# Curling and coherent rotation in a long cylinder

A magnetized cylinder saturated along its axis can leave that state by tilting all its moments together, which costs magnetostatic energy, or by tilting them in a circulating pattern, which costs exchange energy. We derive the reverse field at which each deviation first lowers the energy, find the radius at which the two fields cross, and establish a radius above which the circulating pattern precedes every other deviation.

## 1. Premises and conventions

SI units are used. The premises are the following.

1. The body is an infinitely long circular cylinder of radius $R$ in vacuum. Its axis is the $z$ axis of cylindrical coordinates $(\rho,\varphi,z)$, with unit vectors $\mathbf e_\rho,\mathbf e_\varphi,\mathbf e_z$.
2. The magnetization is a continuous field $\mathbf M=M_s\mathbf m$ with $|\mathbf m|=1$. The saturation magnetization $M_s$ and the exchange stiffness $A>0$ are uniform.
3. The material is soft: it has no crystalline, magnetoelastic or surface anisotropy. The direction of $\mathbf m$ at the surface is free.
4. The applied field is uniform and equals $-H\mathbf e_z$. The initial state is $\mathbf m=\mathbf e_z$, so positive $H$ means a reverse field.
5. The field changes quasi-statically and there is no thermal activation. The initial state persists as long as every small deviation from it raises the energy.

To work with finite energies, we take deviations that are periodic in $z$ with an arbitrary period $L$ and count the energy per period. The symbol $V$ denotes one period of the cylinder, and $\Omega$ the slab of all space, inside and outside the cylinder, of the same length. The cross section has area $S=\pi R^2$.

The energy is the sum of the exchange, Zeeman and magnetostatic terms,

$$
E=\int_V\left[A\,|\nabla\mathbf m|^2+\mu_0M_sH\,m_z\right]dV+\frac{\mu_0}{2}\int_\Omega|\mathbf H_d|^2\,dV , \tag{1}
$$

where $|\nabla\mathbf m|^2$ is the sum of $|\nabla m_i|^2$ over the three Cartesian components. The demagnetizing field $\mathbf H_d$ has no curl, and we write it as $\mathbf H_d=-M_s\nabla\Phi$. The condition $\nabla\cdot\mathbf B=0$, with $\mathbf B=\mu_0(\mathbf H_d+\mathbf M-H\mathbf e_z)$, gives

$$
\nabla^2\Phi=\begin{cases}\nabla\cdot\mathbf m,&\rho<R,\\[2pt]0,&\rho>R,\end{cases}
\qquad
\left.\frac{\partial\Phi}{\partial\rho}\right|_{R^-}-\left.\frac{\partial\Phi}{\partial\rho}\right|_{R^+}=m_\rho . \tag{2}
$$

The potential is continuous at $\rho=R$, periodic in $z$, and vanishes as $\rho\to\infty$. Its sources are the volume charge $-\nabla\cdot\mathbf m$ and the surface charge $m_\rho$.

Multiply the differential equation in (2) by a continuous, piecewise smooth function $\psi$ that is periodic in $z$ and vanishes as $\rho\to\infty$, and integrate by parts inside and outside. The terms on the cylinder surface cancel by the jump condition, and those on the end faces cancel by periodicity. What remains is

$$
\int_\Omega\nabla\Phi\cdot\nabla\psi\,dV=\int_V\mathbf m\cdot\nabla\psi\,dV . \tag{3}
$$

Equations (2) and (3) are linear in $\mathbf m$, so they assign a potential to any vector field in the cylinder, whether or not it has unit length.

The exchange length and the reduced radius are defined by

$$
\ell_{\rm ex}=\sqrt{\frac{2A}{\mu_0M_s^2}},\qquad r=\frac{R}{\ell_{\rm ex}} . \tag{4}
$$

## 2. The nucleation field as a minimum problem

The state $\mathbf m=\mathbf e_z$ has neither volume nor surface charge, so its demagnetizing field vanishes. Describe a deviation from it by a small transverse field $\mathbf u=(u_x,u_y,0)$. The constraint $|\mathbf m|=1$ fixes the axial component:

$$
\mathbf m=\mathbf u+\sqrt{1-|\mathbf u|^2}\;\mathbf e_z=\mathbf e_z+\mathbf u-\tfrac12|\mathbf u|^2\,\mathbf e_z+O(u^4).
$$

We expand the three terms of (1) in turn.

- **Exchange.** The gradient of $m_z$ is of second order, so $|\nabla\mathbf m|^2=|\nabla\mathbf u|^2+O(u^4)$.
- **Zeeman.** The energy density changes by $-\tfrac12\mu_0M_sH|\mathbf u|^2+O(u^4)$.
- **Magnetostatic.** By linearity the potential is $\Phi_{\mathbf u}$, the solution of (2) with $\mathbf u$ in place of $\mathbf m$, plus a second-order part produced by the change of $m_z$. The energy is quadratic in the potential, so the second-order part first contributes at third order.

No term is linear in $\mathbf u$. The saturated state is therefore an equilibrium at every $H$, and its stability is decided by the second-order change. With $A=\tfrac12\mu_0M_s^2\ell_{\rm ex}^2$ this change is

$$
\Delta E=\frac{\mu_0M_s^2}{2}\left(\ell_{\rm ex}^2\,X[\mathbf u]+D[\mathbf u]-\frac{H}{M_s}\,N[\mathbf u]\right), \tag{5}
$$

where

$$
X[\mathbf u]=\int_V|\nabla\mathbf u|^2\,dV,\qquad
D[\mathbf u]=\int_\Omega|\nabla\Phi_{\mathbf u}|^2\,dV,\qquad
N[\mathbf u]=\int_V|\mathbf u|^2\,dV .
$$

All three are non-negative. Setting $\psi=\Phi_{\mathbf u}$ in (3) gives a second form of the magnetostatic term, which needs the potential inside the cylinder alone:

$$
D[\mathbf u]=\int_V\mathbf u\cdot\nabla\Phi_{\mathbf u}\,dV . \tag{6}
$$

According to (5), a given deviation lowers the energy when $H$ exceeds $M_s\,h[\mathbf u]$, where

$$
h[\mathbf u]=\frac{\ell_{\rm ex}^2\,X[\mathbf u]+D[\mathbf u]}{N[\mathbf u]} . \tag{7}
$$

This quotient depends on the shape of the deviation and is independent of its amplitude. The **nucleation field** is defined as

$$
H_n=M_s\,\inf_{\mathbf u}h[\mathbf u]. \tag{8}
$$

For $H<H_n$ every deviation has $\Delta E>0$. For $H>H_n$ some deviation has $\Delta E<0$, and the saturated state is unstable. Any trial deviation thus gives an upper bound on $H_n$. To show that a trial deviation is the nucleation mode, we need in addition a lower bound on $h$ that holds for all its competitors.

## 3. Coherent rotation

In coherent rotation the deviation is uniform, $\mathbf u=u_0\mathbf e_x$. The choice of the $x$ direction is no restriction, because the problem is symmetric under rotation about the axis. The exchange term and the volume charge vanish, and the surface charge is $u_0\cos\varphi$.

The harmonic functions with this angular dependence are $\rho\cos\varphi$, which is regular on the axis, and $\rho^{-1}\cos\varphi$, which vanishes at infinity. Continuity at $\rho=R$ leaves one constant $C$, with $\Phi_{\mathbf u}=C\rho\cos\varphi$ inside and $\Phi_{\mathbf u}=CR^2\rho^{-1}\cos\varphi$ outside. The jump of the radial derivative is $2C\cos\varphi$, so (2) requires $C=u_0/2$. Inside the cylinder, therefore,

$$
\nabla\Phi_{\mathbf u}=\tfrac12\,\mathbf u\qquad(\mathbf u\ \text{uniform}). \tag{9}
$$

The demagnetizing field is uniform there, with a transverse demagnetizing factor of $1/2$. Equation (6) gives $D=N/2$, and (7) gives $h=1/2$. Coherent rotation lowers the energy above the field

$$
H_{\rm coh}=\frac{M_s}{2}, \tag{10}
$$

which is independent of both the radius and the exchange stiffness.

## 4. Curling

The magnetostatic cost disappears if the deviation carries no charge. Consider the **curling** deviation, which circulates about the axis:

$$
\mathbf u=f(\rho)\,\mathbf e_\varphi,\qquad u_x=-f\sin\varphi,\qquad u_y=f\cos\varphi .
$$

Continuity on the axis requires $f(0)=0$. The divergence $\rho^{-1}\partial u_\varphi/\partial\varphi$ vanishes, and so does the normal component $u_\rho$ at the surface. Hence $\Phi_{\mathbf u}=0$ and $D=0$ for any profile $f$.

The exchange term follows from the Cartesian components, with a prime denoting the derivative of a function with respect to its argument:

$$
|\nabla u_x|^2=f'^2\sin^2\varphi+\frac{f^2}{\rho^2}\cos^2\varphi,\qquad
|\nabla u_y|^2=f'^2\cos^2\varphi+\frac{f^2}{\rho^2}\sin^2\varphi .
$$

Their sum is $f'^2+f^2/\rho^2$. The first term comes from the radial change of the tilt, and the second from the turning of $\mathbf e_\varphi$ around the axis. The quotient (7) becomes $h=\ell_{\rm ex}^2\lambda$, with

$$
\lambda=\frac{\displaystyle\int_0^R\left(f'^2+\frac{f^2}{\rho^2}\right)\rho\,d\rho}{\displaystyle\int_0^Rf^2\,\rho\,d\rho}. \tag{11}
$$

The best profile minimizes $\lambda$. The quotient is stationary when the variation of its numerator equals $\lambda$ times the variation of its denominator. After one integration by parts and division by 2, this condition reads

$$
R\,f'(R)\,\delta f(R)-\int_0^R\left[f''+\frac{f'}{\rho}+\left(\lambda-\frac{1}{\rho^2}\right)f\right]\delta f\;\rho\,d\rho=0 .
$$

The variation $\delta f$ is arbitrary in the interior and, by premise 3, at the surface as well. The bracket and the boundary term must then vanish separately:

$$
f''+\frac{f'}{\rho}+\left(\lambda-\frac{1}{\rho^2}\right)f=0,\qquad f'(R)=0 . \tag{12}
$$

Since $\lambda>0$ by (11), this is Bessel's equation of order one in the variable $\sqrt\lambda\,\rho$. The solution of the second kind diverges on the axis, which leaves $f\propto J_1(\sqrt\lambda\,\rho)$. The boundary condition becomes $J_1'(\sqrt\lambda\,R)=0$. Multiplying (12) by $\rho f$ and integrating from $0$ to $R$ returns (11), so each eigenvalue $\lambda$ equals the quotient of its own profile. The minimum belongs to the smallest one, $\lambda=q^2/R^2$, where $q$ is the first positive zero of $J_1'$.

With the identity $2J_1'=J_0-J_2$, the number $q$ is the first positive root of $J_0(q)=J_2(q)$, namely $q$ = 1.8412. The curling mode and its field are

$$
\mathbf u=u_0\,J_1\!\left(\frac{q\rho}{R}\right)\mathbf e_\varphi , \tag{13}
$$

$$
\boxed{\,H_{\rm curl}=q^2\,\frac{\ell_{\rm ex}^2}{R^2}\,M_s=\frac{2A\,q^2}{\mu_0M_sR^2}\,} \tag{14}
$$

The tilt is zero on the axis and rises to its first maximum at the surface. The two signs of $u_0$ are the two senses of circulation, and they have the same field. In reduced form, curling has $h=q^2/r^2$.

## 5. The crossover

Equations (10) and (14) are the fields of two particular deviations. We now show that no deviation independent of $z$ has a field below the smaller of the two.

### A bound on the exchange term

Let $\nabla_\perp$ be the gradient in the cross section. The eigenfunctions of $-\nabla_\perp^2$ on the disc, with zero normal derivative at the rim, form a complete orthogonal set by the spectral theorem. They are the constant, with eigenvalue zero, and the functions $J_n(\xi\rho/R)\cos n\varphi$ and $J_n(\xi\rho/R)\sin n\varphi$, with eigenvalue $\xi^2/R^2$, where $\xi$ is a positive zero of $J_n'$ and $n=0,1,2,\dots$

The smallest positive eigenvalue is found by going through the values of $n$.

- For $n=1$ the lowest eigenvalue is $q^2/R^2$, by Section 4.
- For $n\ge2$ the lowest eigenvalue is the minimum of the quotient (11) with $n^2f^2/\rho^2$ in place of $f^2/\rho^2$. This replacement raises the quotient for every profile, so the eigenvalue exceeds $q^2/R^2$.
- For $n=0$ we have $J_0'=-J_1$, so $\xi$ is a positive zero of $J_1$. Since $J_1(0)=0$, Rolle's theorem places a zero of $J_1'$ between $0$ and $\xi$. Hence $\xi>q$.

A function with zero mean over the disc is orthogonal to the constant, and its expansion contains eigenvalues of at least $q^2/R^2$. Applying this to both Cartesian components of a transverse field $\mathbf v$ with zero mean gives

$$
\int_S|\nabla_\perp\mathbf v|^2\,dS\;\ge\;\frac{q^2}{R^2}\int_S|\mathbf v|^2\,dS . \tag{15}
$$

Equality holds when each component is a combination of $J_1(q\rho/R)\cos\varphi$ and $J_1(q\rho/R)\sin\varphi$, and in no other case.

### Separation of the mean

Split an arbitrary deviation independent of $z$ into its mean over the cross section and a remainder of zero mean, $\mathbf u=\bar{\mathbf u}+\mathbf v$. The cross term in $N$ vanishes, and the mean has no gradient, so

$$
N[\mathbf u]=N[\bar{\mathbf u}]+N[\mathbf v],\qquad X[\mathbf u]=X[\mathbf v].
$$

The cross term in $D$ vanishes too. Using (3) for the field $\mathbf v$ with $\psi=\Phi_{\bar{\mathbf u}}$, and then (9), we find

$$
\int_\Omega\nabla\Phi_{\mathbf v}\cdot\nabla\Phi_{\bar{\mathbf u}}\,dV
=\int_V\mathbf v\cdot\nabla\Phi_{\bar{\mathbf u}}\,dV
=\tfrac12\,\bar{\mathbf u}\cdot\int_V\mathbf v\,dV=0 .
$$

Thus $D[\mathbf u]=\tfrac12N[\bar{\mathbf u}]+D[\mathbf v]$. Insert these results in (7), and use (15) together with $D[\mathbf v]\ge0$:

$$
h[\mathbf u]\;\ge\;\frac{\tfrac12\,N[\bar{\mathbf u}]+(q^2/r^2)\,N[\mathbf v]}{N[\bar{\mathbf u}]+N[\mathbf v]} . \tag{16}
$$

The right side is a weighted mean of $1/2$ and $q^2/r^2$, so it cannot lie below the smaller of them. Coherent rotation attains the first value and curling the second. The nucleation field within the class of deviations independent of $z$ is therefore

$$
H_n^{(0)}=M_s\,\min\left(\frac12,\;\frac{q^2\ell_{\rm ex}^2}{R^2}\right). \tag{17}
$$

The two entries are equal at the crossover radius

$$
\boxed{\,R_c=\sqrt2\,q\,\ell_{\rm ex}=2q\sqrt{\frac{A}{\mu_0M_s^2}}\,} \tag{18}
$$

or $r_c=R_c/\ell_{\rm ex}$ = 2.604. Within this class, coherent rotation comes first for $R<R_c$ and curling comes first for $R>R_c$. Dividing (14) by (10) gives

$$
\frac{H_{\rm curl}}{H_{\rm coh}}=\left(\frac{R_c}{R}\right)^2 . \tag{19}
$$

For $R>R_c$ the minimizing deviation is unique up to its amplitude and sign. To reach $h=q^2/r^2$ it must have $\bar{\mathbf u}=0$, equality in (15), and $D[\mathbf v]=0$. Equality in (15) means $\mathbf v=J_1(q\rho/R)\,\mathsf B\,\mathbf e_\rho$ with a constant $2\times2$ matrix $\mathsf B$. A vanishing $D$ requires zero surface charge, that is, $\mathbf e_\rho\cdot\mathsf B\,\mathbf e_\rho=0$ at every angle. The matrix is then antisymmetric, $\mathsf B\,\mathbf e_\rho$ is a constant multiple of $\mathbf e_\varphi$, and $\mathbf v$ is the mode (13).

## 6. Deviations that vary along the axis

The infimum in (8) also runs over deviations that depend on $z$. Expand such a deviation in a Fourier series in $z$. Because $\mathbf u$ has no axial component, a term proportional to $\cos kz$ has volume and surface charges proportional to $\cos kz$, and its potential has the same factor. The same holds for $\sin kz$. By orthogonality, $X$, $D$ and $N$ are sums over the Fourier terms without cross terms, and $h$ is a weighted mean of the quotients of the separate terms.

The term with $k=0$ was treated in Section 5, and a sine is a shifted cosine. It remains to examine

$$
\mathbf u=\mathbf w(\rho,\varphi)\cos kz,\qquad \kappa=kR>0 .
$$

Since the period $L$ is arbitrary, $\kappa$ takes all positive values.

### An upper bound: buckling

Take $\mathbf w=u_0\mathbf e_x$. Each cross section then rotates as a whole, by an angle that alternates along the axis; we call this a **buckling** deviation. It has no volume charge, and its surface charge is $u_0\cos\varphi\cos kz$. Laplace's equation for this angular and axial dependence is solved by the modified Bessel functions $I_1(k\rho)$ and $K_1(k\rho)$. The continuous solution that is regular on the axis and decays outside is

$$
\Phi_{\mathbf u}=u_0R\cos\varphi\cos kz\times
\begin{cases}K_1(\kappa)\,I_1(k\rho),&\rho<R,\\[2pt] I_1(\kappa)\,K_1(k\rho),&\rho>R.\end{cases}
$$

It satisfies the jump condition in (2) by the Wronskian relation $\kappa\,(K_1I_1'-I_1K_1')=1$, where the functions are evaluated at $\kappa$.

Since $\nabla\cdot\mathbf u=0$, the divergence theorem turns (6) into the integral of $u_\rho\Phi_{\mathbf u}$ over the cylinder surface, which gives $D=\tfrac12LS\,u_0^2\,I_1(\kappa)K_1(\kappa)$. With $N=\tfrac12LS\,u_0^2$ and $X=k^2N$, the quotient is

$$
h_b(\kappa)=\frac{\kappa^2}{r^2}+I_1(\kappa)K_1(\kappa). \tag{20}
$$

For small $\kappa$ the series are $I_1=\kappa/2+\kappa^3/16+\dots$ and $K_1=1/\kappa+(\kappa/2)\left[\ln(\kappa/2)+\gamma-\tfrac12\right]+\dots$, where $\gamma$ is Euler's constant. Multiplying them gives

$$
h_b=\frac12+\kappa^2\left[\frac1{r^2}+\frac14\left(\ln\frac\kappa2+\gamma-\frac14\right)\right]+O(\kappa^4\ln\kappa).
$$

At any radius the logarithm makes the bracket negative for sufficiently small $\kappa$. The nucleation field of the infinite cylinder thus lies strictly below $M_s/2$, and coherent rotation is the limit $\kappa\to0$ of the buckling family.

Buckling precedes curling when $h_b<q^2/r^2$, that is, when $r^2<(q^2-\kappa^2)/[I_1(\kappa)K_1(\kappa)]$. Each choice of $\kappa<q$ supplies a range of radii in which curling is not the nucleation mode. The choice $\kappa=2/3$ gives the range $r<r_-$, with

$$
r_-=\sqrt{\frac{q^2-4/9}{I_1(2/3)\,K_1(2/3)}} . \tag{21}
$$

Its value is $r_-$ = 2.725, which is larger than $r_c$.

### A lower bound for every deviation

Now let $\mathbf w$ be arbitrary. Split it as $\mathbf w=\bar w\,\mathbf e_x+\mathbf v$, where the $x$ axis is chosen along the mean and $\mathbf v$ has zero mean. The Cauchy–Schwarz inequality applied to (3) gives, for any admissible $\psi$,

$$
D[\mathbf u]\;\ge\;\frac{\left(\int_V\mathbf u\cdot\nabla\psi\,dV\right)^2}{\int_\Omega|\nabla\psi|^2\,dV}. \tag{22}
$$

We choose a function whose transverse gradient is uniform over the cross section, so that $\mathbf v$ drops out of the numerator:

$$
\psi=g(\rho)\cos\varphi\cos kz,\qquad
g=\begin{cases}\rho,&\rho\le R,\\[2pt]R^3/\rho^2,&\rho\ge R.\end{cases}
$$

Inside the cylinder $\psi=x\cos kz$. Since $u_z=0$, the integrand of the numerator is $w_x\cos^2kz$, and its integral is $\tfrac12LS\,\bar w$. The denominator is

$$
\frac{\pi L}{2}\int_0^\infty\left(g'^2+\frac{g^2}{\rho^2}+k^2g^2\right)\rho\,d\rho
=\frac{LS}{2}\left[\left(1+\frac{\kappa^2}{4}\right)+\left(\frac54+\frac{\kappa^2}{2}\right)\right]
=\frac{LS}{2}\,\frac{9+3\kappa^2}{4},
$$

where the two round brackets in the middle expression come from the inside and the outside.

Write $N=N_0+N_1$, with $N_0=\tfrac12LS\,\bar w^2$ for the mean and $N_1=\tfrac12L\int_S|\mathbf v|^2dS$ for the remainder. Inequality (22) then reads $D\ge4N_0/(9+3\kappa^2)$. The axial derivative contributes $k^2N$ to $X$, and by (15) the transverse derivatives contribute at least $q^2N_1/R^2$. Altogether,

$$
h[\mathbf u]\;\ge\;\frac{N_0}{N}\left(\frac{\kappa^2}{r^2}+\frac{4}{9+3\kappa^2}\right)+\frac{N_1}{N}\,\frac{q^2+\kappa^2}{r^2}. \tag{23}
$$

This is again a weighted mean. Its second entry exceeds the curling value $q^2/r^2$ for every $\kappa>0$. Its first entry exceeds the curling value if

$$
r^2>\tfrac34\,(q^2-\kappa^2)(3+\kappa^2)=\tfrac3{16}\,(q^2+3)^2-\tfrac3{16}\,(q^2-3-2\kappa^2)^2 .
$$

The last term is a square with a negative coefficient, so the condition holds for all $\kappa$ once $r>r_+$, with

$$
r_+=\frac{\sqrt3}{4}\,(q^2+3). \tag{24}
$$

The value is $r_+$ = 2.767. Since $r_+>r_c$, Section 5 covers the term with $k=0$ at these radii. We conclude that, under premises 1 to 5,

$$
H_n=H_{\rm curl}=q^2\,\frac{\ell_{\rm ex}^2}{R^2}\,M_s\qquad\text{for }R>r_+\ell_{\rm ex}, \tag{25}
$$

with no restriction on the form of the deviation.

### What the bounds imply for the crossover

Measure all lengths in units of $R$, and mark the resulting integrals by a tilde. The statement that no deviation precedes curling becomes $\tilde X+r^2\tilde D\ge q^2\tilde N$ for all $\mathbf u$, where the three integrals no longer contain $r$. Because $\tilde D\ge0$, a radius that satisfies this condition is followed by larger radii that satisfy it too. There is consequently a single threshold $r_*$ above which curling is the nucleation mode, and

$$
r_-\le r_*\le r_+ .
$$

Admitting variation along the axis therefore raises the onset of curling above the crossover (18) by between 4.7 and 6.3 percent.

The curling field falls below that of coherent rotation at $r_c$ = 2.604, but buckling is lower still at that radius, and curling overtakes it only at $r_-$ = 2.725. The figure shows the fields (10), (14) and (20) in units of $M_s$ against the reduced radius, with the buckling wave number held at $\kappa=2/3$. Each of the three is an upper bound on $H_n$, and beyond $r_+$ = 2.767 the curling curve is the nucleation field itself.

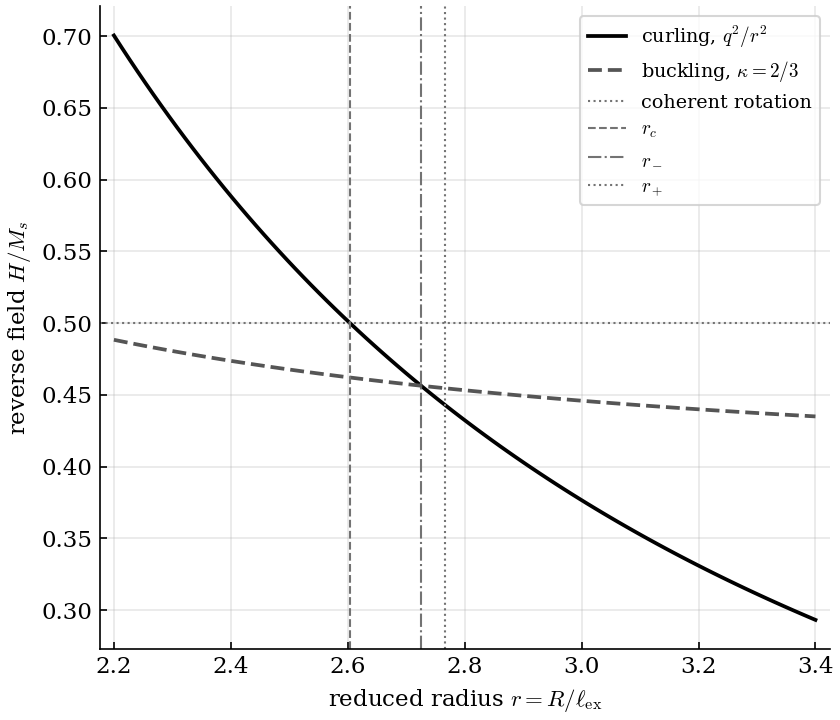

Inequality (23) also limits how far the nucleation field of a thin cylinder can fall below $M_s/2$. Its first entry can be written as

$$
\frac{\kappa^2}{r^2}+\frac{4}{9+3\kappa^2}=\frac49+\kappa^2\left(\frac1{r^2}-\frac4{27}\right)+\frac{4\kappa^4}{27\,(3+\kappa^2)},
$$

which is at least $4/9$ when $r^2\le27/4$. In that range $q^2/r^2\ge4q^2/27>1/2$, so the second entry of (23) and the bound (16) exceed $4/9$ as well. Together with the buckling result, this gives

$$
\tfrac49\,M_s\le H_n<\tfrac12\,M_s\qquad\text{for }R\le\tfrac{3\sqrt3}{2}\,\ell_{\rm ex}.
$$

## 7. Numerical illustration: a permalloy nanowire

Represent a permalloy nanowire of radius $R$ = 30 nm by the infinite soft cylinder of Section 1. For this model we assume a saturation magnetization $M_s$ = 8.0 × 10⁵ A/m and an exchange stiffness $A$ = 1.0 × 10⁻¹¹ J/m. Both are assumed round parameters, and the results below are those of the model.

Equation (4) gives the exchange length $\ell_{\rm ex}$ = 4.99 nm and the reduced radius $r$ = 6.02. By (18), the fields of coherent rotation and curling cross at $R_c$ = 13.0 nm. By (24), curling precedes every other deviation for radii above $r_+\ell_{\rm ex}$ = 13.8 nm. The wire is thicker than this, so (25) applies. Equations (10) and (14) give the two fields.

| Deviation | Energy that opposes it | $H$ (A/m) | $\mu_0H$ (T) |
|---|---|---|---|
| Coherent rotation | magnetostatic | 4.00 × 10⁵ | 0.503 |
| Curling | exchange | 7.49 × 10⁴ | 0.0942 |

The ratio of the curling field to the coherent-rotation field is $(R_c/R)^2$ = 0.187, as (19) requires. The saturated state of the model wire becomes unstable by curling, at a reverse field $\mu_0H_n$ = 0.0942 T.